UPPER TEMPERATURE FOR LOW-CARBON ORGANOMETALLIC DEPOSITION

Model and conventions

A precursor molecule carries one metal atom and n organic ligands. On binding to the growing surface it gives its metal atom to the film and leaves n adsorbed ligands. Each ligand then reacts by one of two channels:

h (clean path): all carbon of the ligand goes into the gas.
c (carbon path): a fragment with one carbon atom stays on the surface.

Premises:

(P1) Both channels are irreversible and first order in the same adsorbed ligand. The ligand has no other exit, and gaseous products do not return.

(P2) The rate constants are k_h = A_h exp(−E_h/RT) and k_c = A_c exp(−E_c/RT). The prefactors are positive, E_c > E_h > 0, and all four parameters are independent of temperature and coverage.

(P3) The surface temperature T is uniform over the area considered and constant while a layer grows.

T is in kelvin, activation energies are per mole, R is the gas constant, and ln is the natural logarithm. Write ΔE = E_c − E_h and k = k_h + k_c. The surface has N_s ligand sites per unit area, of which a fraction θ is occupied. The symbol ε is a positive pure number, the tolerance on the ratio of carbon-path events to clean-path events.

Problem 1. Branching between the channels

(a) A surface starts at coverage θᵢ and receives no precursor. Find the fraction b of its ligands that take the carbon path.
(b) Now let precursor arrive at an arbitrary, time-dependent rate. Find the ratio r of carbon-path events to clean-path events.

Solution

(a) By (P1), dθ/dt = −kθ, so θ = θᵢ exp(−kt). Carbon-path events occur at the rate N_s k_c θ per unit area. Integrate over all time and divide by the initial number of ligands, N_s θᵢ:

b = ∫₀^∞ k_c exp(−kt) dt = k_c/(k_h + k_c).   (1)

The remaining fraction, 1 − b = k_h/k, takes the clean path.

(b) Whatever the history θ(t), the numbers of events per unit area in a given interval are

Y_h = N_s k_h ∫θ dt,   Y_c = N_s k_c ∫θ dt.

The rate constants stand outside the integrals because T is constant. The common integral cancels:

r = Y_c/Y_h = k_c/k_h = (A_c/A_h) exp(−ΔE/RT).   (2)

Hence b = r/(1 + r), with or without supply. Precursor pressure and gas flow enter through θ, which has dropped out. At fixed surface temperature they change the number of events and leave the ratio unchanged.

Problem 2. The temperature ceiling

(a) Find all temperatures at which r < ε.
(b) For A_c > A_h, relate the answer to the temperature T_x at which the two channels are equally fast.

Solution

(a) Take the logarithm of (2) and differentiate:

ln r = ln(A_c/A_h) − ΔE/RT,   d(ln r)/dT = ΔE/(RT²) > 0.

So r rises strictly with T. It tends to 0 as T → 0 and to A_c/A_h as T → ∞. The condition r < ε is equivalent to

ΔE/RT > Λ,   where Λ = ln[A_c/(εA_h)].   (3)

The left side is positive, so the sign of Λ separates two cases.

Case A_c ≤ εA_h. Then Λ ≤ 0, and (3) holds at every finite temperature. There is no ceiling.

Case A_c > εA_h. Then Λ > 0. Multiplication of (3) by the positive quantity T/Λ keeps the direction of the inequality:

T < T_max = ΔE/(RΛ) = (E_c − E_h)/(R ln[A_c/(εA_h)]).   (4)

Under (P1) to (P3) this condition is necessary and sufficient, and r = ε at T_max. It contains the difference of the barriers and the ratio of the prefactors. Adding the same energy to both barriers, or multiplying both prefactors by the same factor, leaves T_max where it is.

(b) Put r = 1 in (2): T_x = ΔE/[R ln(A_c/A_h)]. Since Λ = ln(A_c/A_h) + ln(1/ε),

1/T_max = 1/T_x + (R/ΔE) ln(1/ε).

For ε < 1 the ceiling lies below T_x. Between T_max and T_x the clean path is the faster of the two, yet the tolerance is violated.

From here on A_c > εA_h is a premise.

Problem 3. From a carbon limit to the tolerance

A carbon fragment is buried in the film with probability s, where 0 < s ≤ 1, and otherwise leaves as a gas. Take s independent of temperature and supply. Fragments block no sites. The film consists of metal and carbon, and its carbon fraction x is the number of C atoms divided by the number of metal and C atoms together.

Find x in steady growth. Convert the specification x < x₀ into a value of ε.

Solution

In steady growth the coverage is constant, so n ligands react for each metal atom deposited. A fraction b of them leave a fragment, and a fraction s of the fragments are buried. The number of C atoms per metal atom is therefore

y = nsb = nsr/(1 + r).

The carbon fraction is

x = y/(1 + y) = nsr/[1 + (1 + ns)r].   (5)

It rises strictly with r and tends to ns/(1 + ns) as r → ∞. A limit x₀ at or above this value is met for every r. For a smaller x₀, clear the denominator of (5):

x < x₀  ⇔  r[ns − (1 + ns)x₀] < x₀.

The bracket is positive, so the specification reads r < ε with

ε = x₀/[ns − (1 + ns)x₀].   (6)

Equations (6) and (4) together turn a composition limit into a temperature limit.

Two consequences follow. First, ε > x₀/(ns), and T_max rises with ε, so the simpler choice ε = x₀/(ns) gives a ceiling on the safe side. Second, the denominator of (6) equals ns(1 − x₀) − x₀, which grows with ns. More ligands per metal atom, or a larger burial probability, lower the ceiling. If s is unknown, the ceiling computed with s = 1 is safe for every s.

Problem 4. Sensitivity of the ceiling

(a) Find the response of T_max to small changes of ΔE, A_c/A_h and ε, and to a tightening of ε by a finite factor q > 1.
(b) Find r when the surface is hotter than T_max by δ.
(c) The ratio is r₁ at T₁ and r₂ at T₂ > T₁. Express T_max through these two readings.

Solution

(a) From T_max = ΔE/(RΛ),

dT_max/T_max = d(ΔE)/ΔE − [d ln(A_c/A_h) − d ln ε]/Λ.

At fixed prefactor ratio, a relative error in ΔE passes in full to T_max. A small relative error in the prefactor ratio or in ε is divided by Λ. In particular

∂T_max/∂(ln ε) = T_max/Λ = RT_max²/ΔE.   (7)

Replacing ε by ε/q adds ln q to Λ, and so adds (R/ΔE) ln q to 1/T_max. Equal factors in the tolerance give equal steps in reciprocal temperature.

(b) Divide (2) at T_max + δ by (2) at T_max, and use ΔE/R = ΛT_max:

r/ε = exp{ΛT_max[1/T_max − 1/(T_max + δ)]} = exp[Λδ/(T_max + δ)].   (8)

(c) By (2), ln r is a linear function of 1/T with slope −ΔE/R. The two readings fix this line:

ΔE = R ln(r₂/r₁)/(1/T₁ − 1/T₂).

Along the line, ln r reaches ln ε after the fraction w = ln(ε/r₁)/ln(r₂/r₁) of the step from reading 1 to reading 2. The reciprocal temperature covers the same fraction of its own step:

1/T_max = (1 − w)/T₁ + w/T₂.   (9)

For r₁ < ε < r₂, w lies between 0 and 1, and (9) is an interpolation. Neither rate constant is needed separately.

Problem 5. Growth rate and process window

Add a premise on the supply. Precursor molecules bind at the rate J(1 − θ) per unit area, where J, the rate on a bare surface, is independent of T. Film thickness is the number of metal atoms per unit area divided by a fixed number density N_M.

(a) Find the steady growth rate G.
(b) Find k at the ceiling.
(c) A process requires both G > G₀ and r < ε. When does a suitable temperature exist?

Solution

(a) Each bound molecule brings n ligands, so the site balance is

N_s dθ/dt = nJ(1 − θ) − N_s kθ.

The coverage relaxes at the rate k + nJ/N_s to the steady value

θ = nJ/(nJ + N_s k).

Metal arrives at the rate J(1 − θ), so G = J(1 − θ)/N_M. Insert θ and invert:

1/G = 1/G_J + 1/G_k,   G_J = J/N_M,   G_k = N_s k/(nN_M).   (10)

G is smaller than both the supply limit G_J and the kinetic limit G_k. Since k rises strictly with T, so does G. Cooling lowers the carbon content and the growth rate together.

(b) Eliminate T between the two rate constants. From (2), exp(−ΔE/RT) = rA_h/A_c. Raise this to the power m = E_h/ΔE to get exp(−E_h/RT). Then

k_h = A_h (rA_h/A_c)^m,   k = (1 + r) A_h (rA_h/A_c)^m.   (11)

At the ceiling r = ε:

k(T_max) = (1 + ε) A_h (εA_h/A_c)^m.   (12)

The kinetic limit at the ceiling is thus proportional to (1 + ε)ε^m. The exponent m sets the price of purity in growth rate.

(c) By (10), G > G₀ requires G₀ < G_J. Given that, it is equivalent to k > k₀, where

k₀ = nN_M/[N_s(1/G₀ − 1/G_J)].   (13)

Because k rises with T, some temperature below T_max has k > k₀ if k(T_max) > k₀, and none has otherwise. The condition for a window is

(1 + ε) A_h (εA_h/A_c)^m > k₀.   (14)

The window is then T_min < T < T_max, with T_min the single root of k_h + k_c = k₀.

This root can be bracketed. At T_min the ratio r lies between 0 and ε, so k_h < k₀ < (1 + ε)k_h. For k₀ < A_h, solving each inequality for the temperature gives

E_h/(R ln[(1 + ε)A_h/k₀]) < T_min < E_h/(R ln(A_h/k₀)).   (15)

A larger supply lowers k₀, and with it T_min, while T_max stays fixed. If G_k ≤ G₀ at the ceiling, then G < G₀ at every temperature below it, and no supply opens a window.

Problem 6. Can a temperature programme do better?

Let the carbon limit apply to the film as a whole, so that a hot, carbon-rich layer may be offset by a cool, clean one. A film of thickness d is built from layers with thickness fractions fᵢ, where Σfᵢ = 1. Layer i grows at temperature Tᵢ. All layers have the same J and grow in the steady state; the changes of temperature take no time and deposit nothing.

Show that no such programme meets the limit in a time shorter than d/G(T_max).

Solution

Layer i holds the fraction fᵢ of the metal atoms and has nsbᵢ carbon atoms per metal atom. For the whole film y = ns⟨b⟩, with ⟨b⟩ = Σfᵢbᵢ. By Problem 3 the limit is equivalent to

⟨b⟩ < b₀ = ε/(1 + ε).

Express the time per unit thickness, τ = 1/G, as a function of b. Insert r = b/(1 − b) and 1 + r = 1/(1 − b) in (11), and use (10):

τ(b) = 1/G_J + [nN_M/(N_s A_h)] (A_c/A_h)^m φ(b),

φ(b) = b^(−m) (1 − b)^(m+1).

For 0 < b < 1 and m > 0 the derivatives are

φ′ = −(m + b) b^(−m−1) (1 − b)^m < 0,

φ″ = m(m + 1) b^(−m−2) (1 − b)^(m−1) > 0.

So τ is decreasing and strictly convex. Apply Jensen's inequality for a convex function, then the monotonic decrease:

t = d Σfᵢτ(bᵢ) ≥ d τ(⟨b⟩) > d τ(b₀) = d/G(T_max).   (16)

The first relation is an equality when all layers grow at the same temperature and is strict otherwise. For a given mean carbon content, isothermal growth is therefore fastest. The bound d/G(T_max) is approached by growing the whole film just below the ceiling.

Problem 7. Triisobutylaluminium: the ceiling

Triisobutylaluminium, Al(C₄H₉)₃, has n = 3 isobutyl ligands, –CH₂–CH(CH₃)₂. The carbon bound to the metal is called α and the next one β. The β carbon carries one hydrogen atom and two methyl groups. Model the deposition of aluminium by two surface steps:

h, β-hydride elimination: C₄H₉(ads) → C₄H₈(gas, isobutene) + H(ads)
c, β-methyl elimination: C₄H₉(ads) → C₃H₆(gas, propene) + CH₃(ads)

In the model all adsorbed hydrogen leaves as H₂. The following round parameters are assumed, and every number derived from them belongs to the model:

A_h = 10¹³ s⁻¹,   E_h = 120 kJ/mol
A_c = 10¹⁵ s⁻¹ (both methyl groups together),   E_c = 180 kJ/mol
s = 1 (each adsorbed methyl group loses its hydrogen, and its carbon is buried)

(a) Write the overall reaction and find a gas-phase measure of r.
(b) Find the ceiling for a carbon limit of x₀ = 0.1 atomic percent.
(c) Find the effect of an overshoot of 10 K, of an increase of ΔE by 1 kJ/mol, and of a smaller assumed burial probability, s = 0.5.

Solution

(a) Per molecule, 3(1 − b) ligands give isobutene and one H atom each. The other 3b give propene, one buried C atom and three H atoms each. The H atoms total 3(1 + 2b):

Al(C₄H₉)₃ → Al + 3b C + 3(1 − b) C₄H₈ + 3b C₃H₆ + (3/2)(1 + 2b) H₂.

Both sides have 12 C atoms and 27 H atoms for any b. The ratio of the production rates of propene and isobutene is b/(1 − b) = r. In the model, this ratio at two surface temperatures fixes the ceiling through (9).

(b) With ns = 3, equation (6) gives

ε = x₀/(3 − 4x₀) = 3.34 × 10⁻⁴.

The prefactor ratio A_c/A_h = 100 exceeds ε, so a ceiling exists. With ΔE = 60 kJ/mol,

ΔE/R = 7216 K,   Λ = 12.61,

T_max = ΔE/(RΛ) = 572 K.

At this temperature k_h = 111 s⁻¹ and k_c = 0.0372 s⁻¹, whose ratio is ε.

The conversion (6) matters. Setting ε equal to x₀ would give 627 K, where by (5) the film holds 0.299 atomic percent carbon. That is about three times the limit, because each aluminium atom brings three ligands.

(c) By (8), the overshoot raises r to 1.24 times ε.

At fixed prefactors T_max is proportional to ΔE, so the larger barrier difference raises it by 9.5 K.

With the smaller burial probability, (6) gives ε = 6.68 × 10⁻⁴, and (4) gives T_max = 606 K. For small changes of the tolerance about the value in (b), the slope (7) is 45.4 K per unit of ln ε.

Problem 8. Triisobutylaluminium: the window

Keep the model of Problem 7 with s = 1. Assume in addition N_s = 5 × 10¹⁴ cm⁻², N_M = 6 × 10²² cm⁻³ and J = 5 × 10¹⁶ cm⁻² s⁻¹. The required growth rate is G₀ = 0.5 nm/s.

(a) Find the window for x₀ = 0.1 atomic percent.
(b) Compare the limits 0.3, 0.1 and 0.03 atomic percent.
(c) Half of a film of thickness 100 nm is grown at 540 K. The other half is grown at the temperature that brings the mean carbon fraction to 0.1 atomic percent. Compare the time taken with that of isothermal growth at the ceiling.

Solution

(a) The supply limit is G_J = 8.33 nm/s, which exceeds G₀. Equation (13) gives k₀ = 19.1 s⁻¹. With m = E_h/ΔE = 2.0, equation (12) gives k(T_max) = 111 s⁻¹. This exceeds k₀, so (14) holds and a window exists.

The root of k_h + k_c = k₀ is T_min = 535 K; the two bounds in (15) differ by 0.0066 K. At T_min the carbon fraction is 0.0415 atomic percent. This is the lower bound on the carbon content for isothermal growth at the required rate with this supply.

At the ceiling the coverage is θ = 0.729, the kinetic limit is G_k = 3.10 nm/s, and the growth rate is G = 2.26 nm/s.

(b) Apply (6), (4), (12) and (10) in turn. Both rates are taken at the ceiling.

x₀ (atomic percent) | ε | T_max (K) | G_k (nm/s) | G (nm/s)
0.3 | 0.00100 | 627 | 28.0 | 6.42
0.1 | 3.34 × 10⁻⁴ | 572 | 3.10 | 2.26
0.03 | 1.00 × 10⁻⁴ | 522 | 0.278 | 0.269

The first two limits allow G > G₀. For the third, the ceiling lies below T_min. Even G_k is smaller than G₀ there, so by Problem 5 no increase of the supply opens a window.

(c) The target is b₀ = 3.34 × 10⁻⁴. The cool half has b₁ = 1.57 × 10⁻⁴, so the hot half may have b₂ = 2b₀ − b₁ = 5.10 × 10⁻⁴. Equation (4), with b₂/(1 − b₂) in place of ε, gives its temperature, 592 K.

By (10) the two halves grow at 0.634 nm/s and 3.87 nm/s and take 91.8 s together. Isothermal growth at the ceiling gives the same mean carbon content in 44.3 s. The isothermal time is shorter, as (16) requires.

For the model of triisobutylaluminium, a film with less than 0.1 atomic percent carbon, grown isothermally at more than 0.5 nm/s, thus needs

535 K < T < 572 K.

The lower end is set by the supply and the total rate of ligand elimination. The upper end is set by the competition of β-methyl with β-hydride elimination and is independent of the supply.

The plot below shows the growth rate (10) of the model against temperature for the supply J = 5 × 10¹⁶ cm⁻² s⁻¹ and for one tenth of it, together with the kinetic limit G_k, which no supply can exceed. The window opens where G crosses G₀ = 0.5 nm/s and closes at T_max = 572 K, where the carbon fraction reaches 0.1 atomic percent. The smaller supply moves the crossing to a higher temperature and narrows the window, while a supply larger than J could widen it only slightly, because G is already close to G_k at T_min.

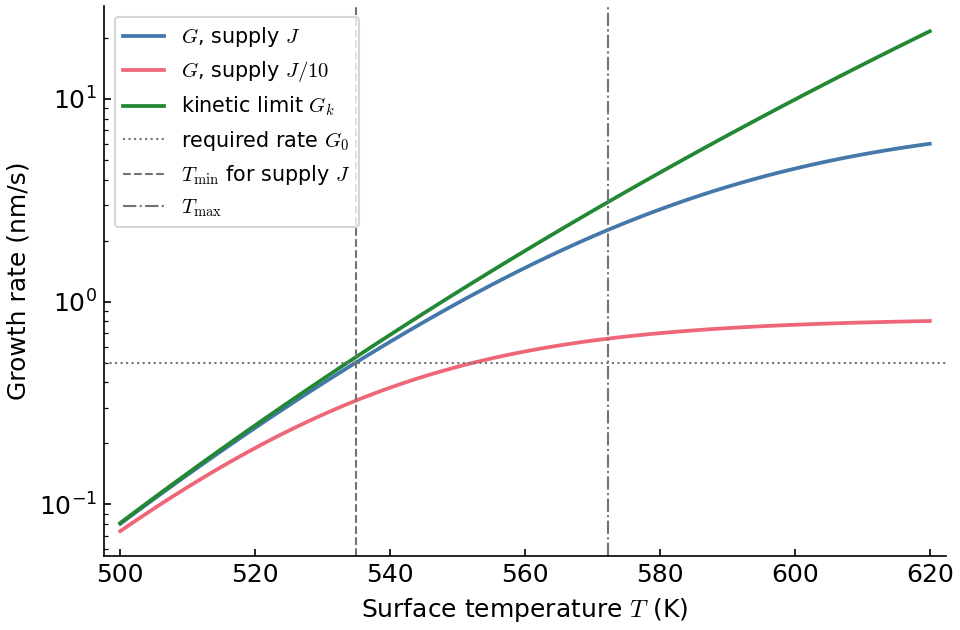

